**Question: Level scheme and static susceptibility of an eight-well tunnelling dipole, and what changes with twelve wells?**

An off-centre ion in a cubic crystal can sit in any of eight equivalent wells along ⟨111⟩, and it tunnels along the edges of the cube formed by the wells. How do I get the energy levels and the static susceptibility from this, without diagonalising an 8×8 matrix by brute force? Below which temperature does the susceptibility level off? And does the same trick work for twelve wells along ⟨110⟩, for instance in a model of Ag⁺ in RbCl?

**Answer**

For eight wells the problem splits into three independent two-level systems. The levels are equally spaced by Δ with degeneracies 1:3:3:1, and the polarisability is

α₈ = (2p²/3Δ) tanh(Δ/2kT).

Its low-temperature and high-temperature forms cross at kT = Δ/2. Twelve wells do not split this way, but they can still be solved in closed form.

**1. Premises**

- Each centre has one state per well. These states are orthonormal.
- The dipole operator is diagonal in the well states. Its magnitude is p and it points towards the occupied well.
- Tunnelling connects nearest-neighbour wells and no others, with matrix element −Δ/2, where Δ > 0.
- A static field E adds the energy −p·E. Here E is the macroscopic field, so p is an effective moment that contains any local-field factor.
- The centres do not interact, and they are in thermal equilibrium at temperature T. The polarisability α is the isothermal one, taken at zero field.

I write k for Boltzmann's constant and β = 1/kT.

**2. Eight wells: factorisation**

Label each well by three signs (s₁, s₂, s₃), with sᵢ = ±1. Its dipole is (p/√3)(s₁, s₂, s₃). Moving along a cube edge reverses one sign and leaves the other two alone. In the space of sign i, that reversal is the Pauli matrix σx, and the sign itself is σz. Hence

H = Σᵢ hᵢ, with hᵢ = −(Δ/2) σx⁽ⁱ⁾ − (pEᵢ/√3) σz⁽ⁱ⁾, i = 1, 2, 3.

The three terms act on different signs, so they commute. Energies add and partition functions multiply, for any strength and direction of the field.

**3. Eight wells: levels at zero field**

Each hᵢ has the eigenvalue −Δ/2 for the symmetric state, whose amplitude does not depend on sᵢ. It has +Δ/2 for the antisymmetric state, whose amplitude is proportional to sᵢ. If m of the three factors are antisymmetric, the energy is

E = −3Δ/2 + mΔ,

and there are 3!/[m!(3−m)!] ways to choose them. The signs transform like the coordinates x, y, z under the cubic group, which gives the symmetry labels:

m = 0: E = −3Δ/2, 1 state, amplitude 1, A1g
m = 1: E = −Δ/2, 3 states, amplitudes sᵢ, T1u
m = 2: E = +Δ/2, 3 states, amplitudes sᵢsⱼ, T2g
m = 3: E = +3Δ/2, 1 state, amplitude s₁s₂s₃, A2u

A dipole component is proportional to one σz, which turns a symmetric factor into an antisymmetric one and vice versa. It therefore connects only levels that are Δ apart.

**4. Eight wells: polarisability**

The square of hᵢ is a multiple of the unit matrix, because σx and σz anticommute. Its eigenvalues are therefore ±εᵢ, with

εᵢ = √(Δ²/4 + p²Eᵢ²/3).

The free energy of one centre is

F = −kT Σᵢ ln[2 cosh(εᵢ/kT)].

The mean dipole component follows from −∂F/∂Eᵢ. Since ∂εᵢ/∂Eᵢ = p²Eᵢ/(3εᵢ),

⟨pᵢ⟩ = (p²Eᵢ/3εᵢ) tanh(εᵢ/kT).

At small field εᵢ → Δ/2, and the coefficient of Eᵢ is

α₈ = (2p²/3Δ) tanh(Δ/2kT).

It is the same for all three axes, so the linear response is isotropic. For N centres per unit volume, the contribution to the susceptibility is χ = Nα/ε₀ in SI units.

The limits are:

kT ≫ Δ: α₈ → p²/(3kT), the Curie law
kT ≪ Δ: α₈ → 2p²/(3Δ), a constant

The two limiting expressions are equal at kT = Δ/2. At that temperature α₈ has reached 0.762 of its low-temperature limit, while at kT = Δ it has reached 0.462 of it.

Below which temperature does the polarisability level off? The plot shows α₈ in units of p²/Δ against kT/Δ, together with its two limiting laws, on logarithmic axes. On cooling, the curve bends away from the Curie law around the crossing at kT = Δ/2, and at kT = Δ/4 it has reached 96 percent of the constant limit.

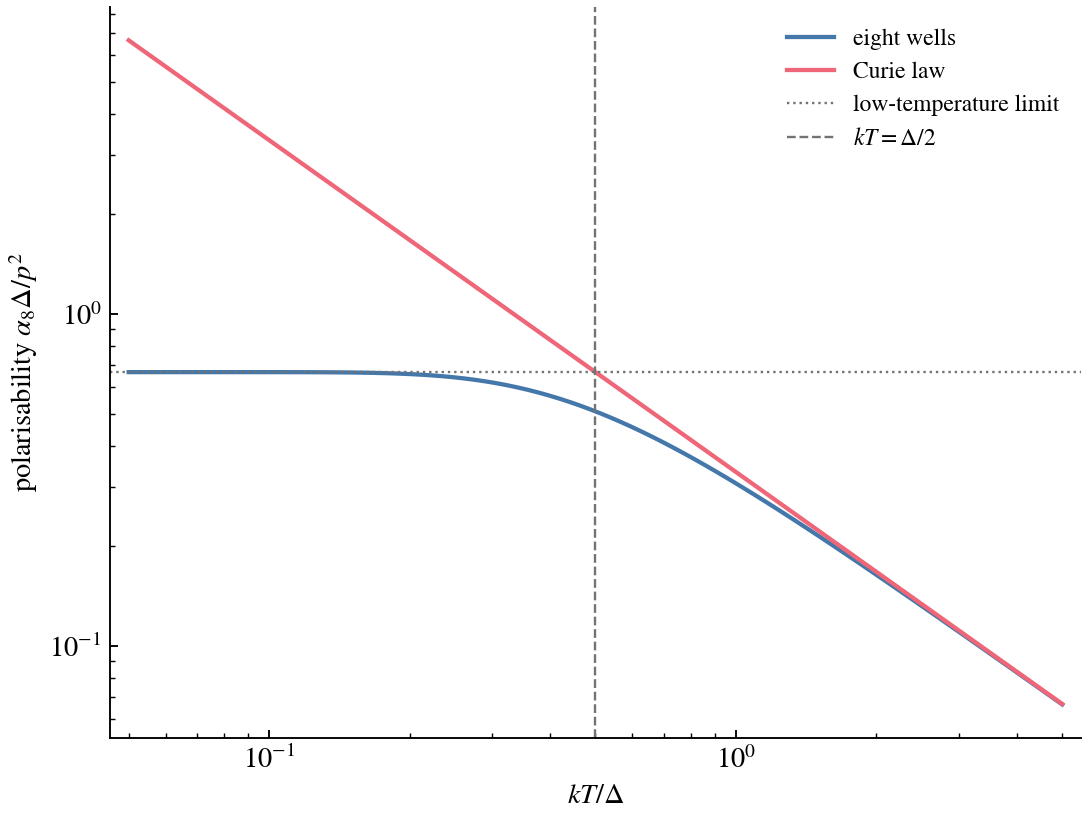

**5. Twelve wells: levels**

Twelve is not a power of two, so these wells cannot be a product of two-level systems. Symmetry does the work instead.

Label the wells by r = (x, y, z), where two coordinates are ±1 and the third is 0. The dipole is p r/√2. A well (a, b, 0) has four nearest neighbours: (a, 0, ±1) and (0, b, ±1). The other wells follow by permuting the axes. Let A be the operator that replaces an amplitude f at each well by the sum of f over its four neighbours. Then H₀ = −(Δ/2)A.

Evaluate this sum at (a, b, 0):

- f = 1 gives 4. The eigenvalue of A is 4.
- f = x gives a + a = 2a, f = y gives 2b, and f = z gives 0. Each is 2f.
- f = xy, yz or zx gives 0, because the terms either vanish or cancel in pairs. The eigenvalue is 0.
- f = x² − y² gives 0, and its own value is 0. f = x² − z² gives −2, and its own value is 1. f = y² − z² does the same. The eigenvalue is −2.
- f = x(y² − z²) gives −2a, and its own value is a. f = y(z² − x²) gives 2b, and its own value is −b. f = z(x² − y²) gives 0, and its own value is 0. The eigenvalue is −2.

Permuting the axes extends these checks to every well. The functions belong to A1g, T1u, T2g, Eg and T2u. Their number is 1 + 3 + 3 + 2 + 3 = 12, so the list is complete:

E = −2Δ: A1g, 1 state
E = −Δ: T1u, 3 states
E = 0: T2g, 3 states
E = +Δ: Eg and T2u, 5 states

The spacing is again Δ, but the degeneracies are 1:3:3:5.

**6. Twelve wells: dipole strengths**

Take the field along z, so the dipole operator is d = pz/√2. As the basis for Eg use x² − y² and 3z² − 2. On the wells z³ = z, xyz = 0 and x(y² + z²) = x. Multiplying the even functions by z therefore gives

z · 1 = z
z · xy = 0
z · xz = ½[x − x(y² − z²)], and likewise for yz
z · (3z² − 2) = z
z · (x² − y²) = z(x² − y²)

Every right-hand side is a combination of the odd eigenfunctions, so all couplings can be read off. For two amplitudes f and g, the squared matrix element in units of p² is

(Σ f z g)² / (2 Σf² Σg²),

with sums over the twelve wells. The norms Σf² are 12 for 1, 8 for z, 4 for xz, 24 for 3z² − 2, 8 for x² − y², and 8 for z(x² − y²). Adding the squared elements over all states of a pair of symmetry species gives its strength S:

A1g–T1u: S = 8²/(2·12·8) = 1/3, gap Δ
T1u–T2g: S = 2 · 4²/(2·8·4) = 1/2, gap Δ
T1u–Eg: S = 8²/(2·8·24) = 1/6, gap 2Δ
T2g–T2u: S = 2 · 4²/(2·4·8) = 1/2, gap Δ
Eg–T2u: S = 8²/(2·8·8) = 1/2, gap 0

The factor 2 in the second and fourth lines counts the pairs built with x and with y.

**7. Twelve wells: polarisability**

Expand Z(E) = Tr exp[−β(H₀ − Ed)] to second order in E. The first-order term vanishes, because d is odd under inversion. Then α = kT ∂²ln Z/∂E² at E = 0 becomes

α = (1/Z) Σₘₙ |dₘₙ|² ∫₀^β du exp[−(β − u)Eₘ − uEₙ].

For Eₘ ≠ Eₙ the integral is (e^(−βEₘ) − e^(−βEₙ))/(Eₙ − Eₘ). For Eₘ = Eₙ it is β e^(−βEₘ). Each pair of species enters twice, once in each order.

Put t = Δ/kT and q = e^(−t), and measure energies from the ground level. The Boltzmann factors of the four levels are 1, q, q² and q³. In units of p²/(ΔZ), the terms are:

A1g–T1u: (2/3)(1 − q)
T1u–T2g: q − q²
T1u–Eg: (1/6)(q − q³)
T2g–T2u: q² − q³
Eg–T2u: t q³

Their sum gives

α₁₂ = (p²/Δ) · [(2/3)(1 − q) + (7/6)(q − q³) + t q³] / (1 + 3q + 3q² + 5q³).

For T → 0, q → 0 and α₁₂ → 2p²/(3Δ). For kT ≫ Δ, q ≈ 1 − t; the bracket becomes (2/3 + 7/3 + 1)t = 4t and the denominator 12, so α₁₂ → p²/(3kT). With equal p and Δ, both limits agree with those for eight wells. The contrast lies in between, and in the couplings: twelve wells add one across a gap 2Δ and one inside the degenerate top level.

**8. Numerical illustration: a twelve-well model of Ag⁺ in RbCl**

Assume that Ag⁺ replaces 0.001 percent of the Rb⁺ ions and has twelve ⟨110⟩ wells. Assume also an effective moment p = e·ℓ with ℓ = 0.6 Å, and Δ = 0.2 meV. These are model parameters, so the susceptibilities below belong to the model.

The lattice constant of RbCl is 6.59 Å (compiled value at 300 K, listed by Wikipedia), and I use it at low temperature too. The rock-salt cell holds four Rb⁺ sites, so

N = 0.001 percent × 4/a³ = 1.40 × 10¹⁷ cm⁻³.

The limiting laws cross at T = Δ/2k = 1.16 K. Now take T = 1 K:

t = Δ/kT = 2.32
q = e^(−t) = 0.0982
α₁₂ = 0.540 p²/Δ
χ₁₂ = Nα₁₂/ε₀ = 0.0246

Eight wells with the same N, p and Δ would give α₈ = 0.547 p²/Δ and χ₈ = 0.0249. That is larger than the twelve-well value by 1.4 percent.